\section*{The model amplifier}

A transistor that conducts during part of each radio-frequency cycle draws a train of current pulses. The mean of this current fixes the supply power, and its fundamental component fixes the power in a tuned load. We find both as functions of the conduction angle, first by Fourier analysis and then from an energy balance and the geometry of a circle. At each question marked \textbf{Predict}, write down an answer before reading on.

The amplifier is in a periodic steady state with angular frequency $\omega$, period $T=2\pi/\omega$ and phase $\theta=\omega t$. The source is grounded, the drain voltage is $v$, and the drain current $i$ is positive when it flows into the drain. Four premises define the model.

\begin{description}
\item[P1, transfer law.] The current follows the gate voltage $v_g$ without delay. It equals $g_m(v_g-V_T)$ above the threshold $V_T$ and is zero below it, with constant transconductance $g_m$.
\item[P2, drive.] The gate voltage is $v_g=V_G+V_{\mathrm{in}}\cos\theta$, with bias $V_G$ and amplitude $V_{\mathrm{in}}>0$.
\item[P3, supply and load.] An ideal choke, which carries a constant current and drops no mean voltage, connects the drain to a supply $V_{DD}$. An ideal blocking capacitor couples the drain to a resistor $R_L$ in parallel with a lossless linear filter. The filter, which includes any drain capacitance, is an open circuit at $\omega$ and a short circuit at every higher harmonic.
\item[P4, zero knee.] The transfer law holds for every $v\ge0$, and operation is restricted to that range. \emph{Full swing} means that the minimum of $v$ is zero.
\end{description}

Let $a$ be the \emph{full} conduction angle, $0<a\le2\pi$, and let $b=a/2$. The transistor conducts for $|\theta|<b$, where $\cos b=(V_T-V_G)/V_{\mathrm{in}}$. We call $a=2\pi$ class A, $\pi<a<2\pi$ class AB, $a=\pi$ class B and $a<\pi$ class C. With $I_p=g_mV_{\mathrm{in}}$, premises P1 and P2 give, on $-\pi\le\theta\le\pi$,
\begin{equation}\label{eq:pulse}
i(\theta)=
\begin{cases}
I_p(\cos\theta-\cos b), & |\theta|\le b,\\
0, & b<|\theta|\le\pi .
\end{cases}
\end{equation}

\paragraph{Predict.} Is $I_p$ the height of the pulse?

\medskip
Setting $\theta=0$ gives the height as
\begin{equation}\label{eq:peak}
I_{\max}=I_p(1-\cos b).
\end{equation}
It equals $I_p$ in class B and $2I_p$ in class A. When we compare conduction angles we hold $I_{\max}$ fixed, by adjusting bias and drive together.

The pulse is even in $\theta$, so its fundamental has the form $I_1\cos\theta$, where $I_1$ is a peak amplitude. The blocking capacitor passes no mean current, so the choke carries the mean drain current $I_0$, and the current into the load network is $I_0-i$. By P3 its fundamental develops a voltage across $R_L$ and its higher harmonics develop none:
\begin{equation}\label{eq:voltage}
v=V_{DD}-V_1\cos\theta,\qquad V_1=R_LI_1 .
\end{equation}
Premise P4 requires $V_1\le V_{DD}$, with equality at full swing. The drain efficiency is $\eta=P_1/P_{\mathrm{dc}}$, the mean power in $R_L$ divided by the mean power from the drain supply; power delivered to the gate is not counted. Both derivations start from Eqs.~\eqref{eq:pulse}--\eqref{eq:voltage}, with $I_0$ and $I_1$ still unknown.

\section*{First route: Fourier projection}

The current is continuous, piecewise smooth and even, so it equals its cosine series:
\begin{equation}\label{eq:series}
i=I_0+\sum_{n=1}^{\infty}I_n\cos n\theta,\qquad
I_0=\frac1\pi\int_0^\pi i\,d\theta,\qquad
I_n=\frac2\pi\int_0^\pi i\cos n\theta\,d\theta .
\end{equation}
Each integrand vanishes beyond $\theta=b$. The mean is therefore
\begin{equation}\label{eq:mean}
I_0=\frac{I_p}{\pi}\int_0^b(\cos\theta-\cos b)\,d\theta
=\frac{I_p}{\pi}(\sin b-b\cos b).
\end{equation}

\paragraph{Predict.} A constant has no fundamental. Can the term $-\cos b$ be dropped from the integral for $I_1$?

\medskip
It must be kept. It acts during conduction and is absent during cut-off, so it forms a rectangular pulse, which has a fundamental. Using $\cos^2\theta=(1+\cos2\theta)/2$,
\begin{equation}\label{eq:fund}
\begin{aligned}
I_1&=\frac{2I_p}{\pi}\int_0^b(\cos^2\theta-\cos b\cos\theta)\,d\theta\\
&=\frac{2I_p}{\pi}\left(\frac b2+\frac{\sin b\cos b}{2}-\sin b\cos b\right)
=\frac{I_p}{\pi}(b-\sin b\cos b).
\end{aligned}
\end{equation}
Now substitute $b=a/2$ and $\sin b\cos b=(\sin a)/2$, and eliminate $I_p$ with Eq.~\eqref{eq:peak}:
\begin{equation}\label{eq:currents}
I_1=\frac{I_{\max}}{2\pi}\,\frac{a-\sin a}{1-\cos(a/2)},\qquad
I_0=\frac{I_{\max}}{\pi}\,\frac{\sin(a/2)-(a/2)\cos(a/2)}{1-\cos(a/2)} .
\end{equation}

For $n\ge2$, the product $2\cos\theta\cos n\theta$ equals $\cos(n-1)\theta+\cos(n+1)\theta$. After integration, the identity $2\cos b\sin nb=\sin(n-1)b+\sin(n+1)b$ collects the terms into
\begin{equation}\label{eq:harm}
I_n=\frac{I_p}{\pi n}\left[\frac{\sin(n-1)b}{n-1}-\frac{\sin(n+1)b}{n+1}\right].
\end{equation}
In class B, for example, $I_2=2I_{\max}/(3\pi)$ and $I_3=0$.

\paragraph{Predict.} The second harmonic flows through the transistor. How much does it add to the mean of the product $vi$?

\medskip
It adds nothing. Multiply the series \eqref{eq:series} by the voltage \eqref{eq:voltage} and average over a period. Each $\cos n\theta$ with $n\ge2$ is orthogonal both to a constant and to $\cos\theta$, while $\cos^2\theta$ averages to $1/2$. The heat released in the transistor per unit time is thus
\begin{equation}\label{eq:heat}
\langle vi\rangle=V_{DD}I_0-\tfrac12V_1I_1=P_{\mathrm{dc}}-P_1 .
\end{equation}
The first term is the supply power, and the second is the power $R_LI_1^2/2$ in the resistor. Their ratio separates into a voltage factor and a current factor:
\begin{equation}\label{eq:factors}
\eta=\frac12\,\frac{V_1}{V_{DD}}\,\frac{I_1}{I_0}.
\end{equation}

\paragraph{Predict.} For a given pulse, which load resistance gives the highest efficiency allowed by P4?

\medskip
The currents do not depend on $R_L$, while $V_1$ grows in proportion to it. The best load is therefore the one that reaches full swing, $R_L=V_{DD}/I_1$. Insert Eq.~\eqref{eq:currents} into Eq.~\eqref{eq:factors} with $V_1=V_{DD}$. Both $I_{\max}$ and $1-\cos(a/2)$ cancel, leaving the full-swing efficiency
\begin{equation}\label{eq:eta}
\eta_{\mathrm{fs}}(a)=\frac{a-\sin a}{4\left[\sin(a/2)-(a/2)\cos(a/2)\right]} .
\end{equation}

\section*{Second route: energy as an area, charge as a moment}

Set aside Eqs.~\eqref{eq:series}--\eqref{eq:eta}. We now ask how much energy $W$ reaches the load in one cycle, and how much charge $Q$ leaves the supply in that cycle. The efficiency is $W/(V_{DD}Q)$.

Represent the phase by a point $(x,y)=(\cos\theta,\sin\theta)$ that travels counterclockwise round the unit circle. In a time $dt$ it covers an arc length $ds=\omega\,dt$. By Eq.~\eqref{eq:pulse} the transistor conducts while the point lies to the right of the vertical line $x=\cos b$, and the current is $I_p$ times the distance of the point from that line. The conducting arc has length $a$, and the chord that joins its ends has length $2\sin b$.

\subsection*{The energy}

Write $u=V_{DD}-v=V_1\cos\theta$. The load network has the voltage $-u$ across it and takes the current $I_0-i$. The constant $I_0$ does no net work against a voltage of zero mean, so
\begin{equation}\label{eq:work}
W=\oint(-u)(I_0-i)\,dt=\oint i\,u\,dt=\oint i\,d\lambda,
\qquad \lambda=\frac{V_1}{\omega}\,y .
\end{equation}
Here $\lambda$ is the flux linkage, defined by $d\lambda/dt=u$ with zero mean.

\paragraph{Predict.} The current measures horizontal distance from the chord, and the flux linkage measures height. Which region has an area proportional to $W$?

\medskip
It is the segment of the unit disc to the right of the chord. To see this, note that the cut-off interval contributes nothing to Eq.~\eqref{eq:work}, because $i=0$ there. A straight return along the chord would also contribute nothing, because $x-\cos b=0$ on it. We may therefore close the conducting arc with its chord:
\begin{equation}\label{eq:area}
W=\frac{I_pV_1}{\omega}\oint_{\text{arc and chord}}(x-\cos b)\,dy
=\frac{I_pV_1}{\omega}\,S .
\end{equation}
By Green's theorem for a simple closed curve traversed counterclockwise, the loop integral is the enclosed area $S$.

For $a\le\pi$ the segment is a sector of area $a/2$ with a triangle removed. The triangle has two unit sides enclosing the angle $a$, so its area is $(\sin a)/2$, and
\begin{equation}\label{eq:segment}
S=\tfrac12(a-\sin a).
\end{equation}

\paragraph{Predict.} For $a>\pi$ the segment contains the centre of the circle. Does Eq.~\eqref{eq:segment} need a second form?

\medskip
The same form holds. The triangle must now be added to the sector, but its apex angle is $2\pi-a$ and its area is $-(\sin a)/2$, which reproduces Eq.~\eqref{eq:segment}.

Next follow the energy into the network. The lossless filter ends each cycle with the stored energy it began with, so all of $W$ is dissipated in the resistor. The resistor carries a sinusoidal voltage of amplitude $V_1=R_LI_1$, which gives
\begin{equation}\label{eq:balance}
W=\frac{V_1^2}{2R_L}\,T=\frac{\pi V_1I_1}{\omega}.
\end{equation}
Equate this with Eq.~\eqref{eq:area} and cancel the nonzero swing $V_1$:
\begin{equation}\label{eq:fundtwo}
I_1=I_p\,\frac{S}{\pi}=\frac{I_{\max}}{2\pi}\,\frac{a-\sin a}{1-\cos(a/2)} .
\end{equation}
Since the unit disc has area $\pi$, the ratio $I_1/I_p$ is the fraction of the disc that lies beyond the chord.

\subsection*{The charge}

The blocking capacitor gains no net charge in a cycle, so the charge from the supply is the charge through the transistor:
\begin{equation}\label{eq:charge}
Q=\oint i\,dt=\frac{I_p}{\omega}\,M,\qquad
M=\int_{\text{arc}}(x-\cos b)\,ds .
\end{equation}
The quantity $M$ is the first moment of the conducting arc about its chord. Its second term is $-a\cos b$, because the arc has length $a$.

\paragraph{Predict.} Which length in the circle equals $\int x\,ds$? Use the fact that a tangent is perpendicular to its radius.

\medskip
The radius is $(x,y)$, so the unit tangent in the direction of travel is $(-y,x)$. A step $ds$ along the arc therefore raises the point by $dy=x\,ds$, a negative rise where $x<0$. The rises add up to the difference in height between the ends of the arc, which is the chord length. Hence
\begin{equation}\label{eq:moment}
M=2\sin b-a\cos b ,
\end{equation}
and the efficiency is
\begin{equation}\label{eq:etatwo}
\eta=\frac{W}{V_{DD}Q}=\frac{V_1}{V_{DD}}\,\frac{S}{M}
=\frac{V_1}{V_{DD}}\,\frac{a-\sin a}{4\left[\sin(a/2)-(a/2)\cos(a/2)\right]} .
\end{equation}
At full swing this is Eq.~\eqref{eq:eta}. Equation~\eqref{eq:fundtwo} and the mean current $Q/T$ reproduce Eq.~\eqref{eq:currents}. The two routes agree.

\section*{Reading the result}

\paragraph{Predict.} As the pulse narrows at fixed $I_{\max}$ and $V_{DD}$, does the full-swing efficiency rise steadily? Does the output power?

\medskip
Treat $S$ and $M$ as functions of $b$, with a prime for $d/db$. Equations~\eqref{eq:segment} and \eqref{eq:moment} give $S'=2\sin^2b$ and $M'=2b\sin b$, and both $S$ and $M$ vanish at $b=0$. Thus $\eta_{\mathrm{fs}}=S/M$ is an average of $S'/M'=(\sin b)/b$ over half-angles from zero to $b$, with the positive weight $M'$. The function being averaged decreases, since its derivative is $-M/(2b^2)$ and $M>0$. Widening the pulse adds smaller values to the average, so the efficiency falls steadily as $a$ grows.

The full-swing output power is $P_1=V_{DD}I_1/2$, so it follows $I_1$. Differentiating Eq.~\eqref{eq:fundtwo},
\begin{equation}\label{eq:slope}
\frac{d}{db}\,\frac{I_1}{I_{\max}}=\frac{g(b)\sin b}{\pi(1-\cos b)^2},\qquad
g(b)=(2-\cos b)\sin b-b .
\end{equation}
Because $g'=2\cos b\,(1-\cos b)$, the function $g$ rises from zero until $b=\pi/2$ and then falls to $-\pi$ at $b=\pi$. It crosses zero once, and there the output power has its maximum. This lies in class AB, at $a=1.36\,\pi$, with $I_1/I_{\max}=0.537$.

The maximum is broad: from class B to class A the curve of $I_1/I_{\max}$, and with it the output power, stays between $1/2$ and 0.537. The figure plots it against the conduction angle at fixed $I_{\max}$ and $V_{DD}$, together with $I_0/I_{\max}$ and $\eta_{\mathrm{fs}}$. Narrowing the pulse from class A to class B lowers the mean current and raises the efficiency from 50.0\% to 78.5\% at the same output, whereas in class C every further gain in efficiency costs output power.

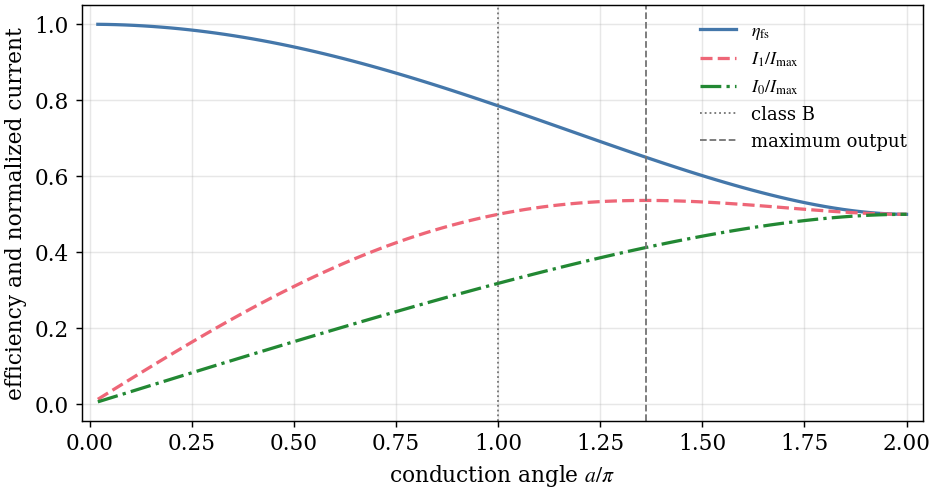

For narrow pulses, Taylor expansion gives
\begin{equation}\label{eq:narrow}
\eta_{\mathrm{fs}}=1-\frac{a^2}{40}+O(a^4),\qquad
\frac{I_1}{I_{\max}}=\frac{2a}{3\pi}+O(a^3).
\end{equation}
The efficiency approaches unity while the output power approaches zero. The table evaluates Eqs.~\eqref{eq:currents} and \eqref{eq:eta}, together with the drive required by Eq.~\eqref{eq:peak}.

\begin{center}
\begin{tabular}{lccccc}
\hline
Class & $a$ & $I_0/I_{\max}$ & $I_1/I_{\max}$ & $\eta_{\mathrm{fs}}$ (\%) & $g_mV_{\mathrm{in}}/I_{\max}$\\
\hline
A & $2\pi$ & 0.500 & 0.500 & 50.0 & 0.500 \\
AB & $3\pi/2$ & 0.443 & 0.533 & 60.2 & 0.586 \\
B & $\pi$ & 0.318 & 0.500 & 78.5 & 1.000 \\
C & $\pi/2$ & 0.165 & 0.310 & 94.0 & 3.414 \\
\hline
\end{tabular}
\end{center}

\section*{A class B stage}

Model a GaN high-electron-mobility transistor (HEMT) by P1--P4, with the assumed parameters $V_{DD}=28$~V, $I_{\max}=1.5$~A, $g_m=0.5$~S and $V_T=-3$~V. The zero knee is also assumed, and the following numbers belong to this model. Class B requires $V_G=V_T$, and reaching $I_{\max}$ requires $V_{\mathrm{in}}=3$~V.

\paragraph{Predict.} The chord is now a diameter. Find the full-swing efficiency from the circle, without an integral.

\medskip
The half disc has $S=\pi/2$, and the diameter gives $M=2$, so $\eta_{\mathrm{fs}}=\pi/4$. The currents are $I_1=I_{\max}/2=0.750$~A and $I_0=I_{\max}/\pi=0.477$~A. Full swing needs $R_L=37.3~\Omega$. The supply delivers 13.4~W, the load receives 10.5~W, and the transistor dissipates 2.87~W.

In class A the same model has the same $I_1$, and so the same load and output power, but it dissipates 10.5~W. The lower dissipation of class B is obtained with twice the gate amplitude.

\section*{What each route assumes}

\paragraph{The Fourier route.} The coefficient formulas require a periodic current, and the series converges to it because the pulse is continuous and piecewise smooth. Premises P1 and P2 supply the integrand, and P4 makes it independent of the drain voltage. The load enters through its impedance at each harmonic: the short circuits remove the harmonic voltages, and the resistance puts the fundamental voltage minimum at the current peak. This route gives every $I_n$, and so the currents that the filter must carry.

\paragraph{The geometric route.} The relations $W=\oint i\,d\lambda$ and $Q=\oint i\,dt$ require a periodic state, without a particular pulse shape. The loop becomes a circular segment because the current is linear in $x$ during conduction (P1, P2 and P4) and the flux linkage is proportional to $y$ (P3). Turning time into arc length uses the uniform advance of the phase. Extracting $I_1$ uses energy conservation in a filter without loss. This route evaluates no Fourier coefficient and yields no higher harmonic.

\paragraph{Predict.} The routes share P1--P4, so their agreement checks the calculation within those premises. What changes if the knee is finite, the load is reactive, or the transfer law is curved?

\medskip
If the transfer law is restricted to $v\ge V_k$, with a knee voltage $0<V_k<V_{DD}$, the largest swing is $V_1=V_{DD}-V_k$. The currents are unchanged, and Eqs.~\eqref{eq:factors} and \eqref{eq:etatwo} both multiply $\eta_{\mathrm{fs}}$ by $1-V_k/V_{DD}$.

If a reactance at the fundamental makes $u=V_1\cos(\theta-\varphi)$, orthogonality gives $P_1=\tfrac12V_1I_1\cos\varphi$. On the circle, $\lambda$ becomes proportional to $y\cos\varphi-x\sin\varphi$, and $\oint i\,dx=0$ because $i$ is a single-valued function of $x$. At equal swing, both routes multiply the efficiency by $\cos\varphi$.

If P1 is replaced by a square law, the class B pulse is $I_{\max}\cos^2\theta$ for $|\theta|\le\pi/2$. Projection gives $I_0=I_{\max}/4$ and $I_1=4I_{\max}/(3\pi)$. In the second route the loop is bounded by the parabola $i/I_{\max}=1-y^2$, whose area $4/3$ gives the same $I_1$. The full-swing efficiency becomes $8/(3\pi)$, or 84.9\%, against 78.5\% for the linear law at the same conduction angle. Equation~\eqref{eq:eta} therefore depends on the clipped-cosine shape of the pulse as well as on its width.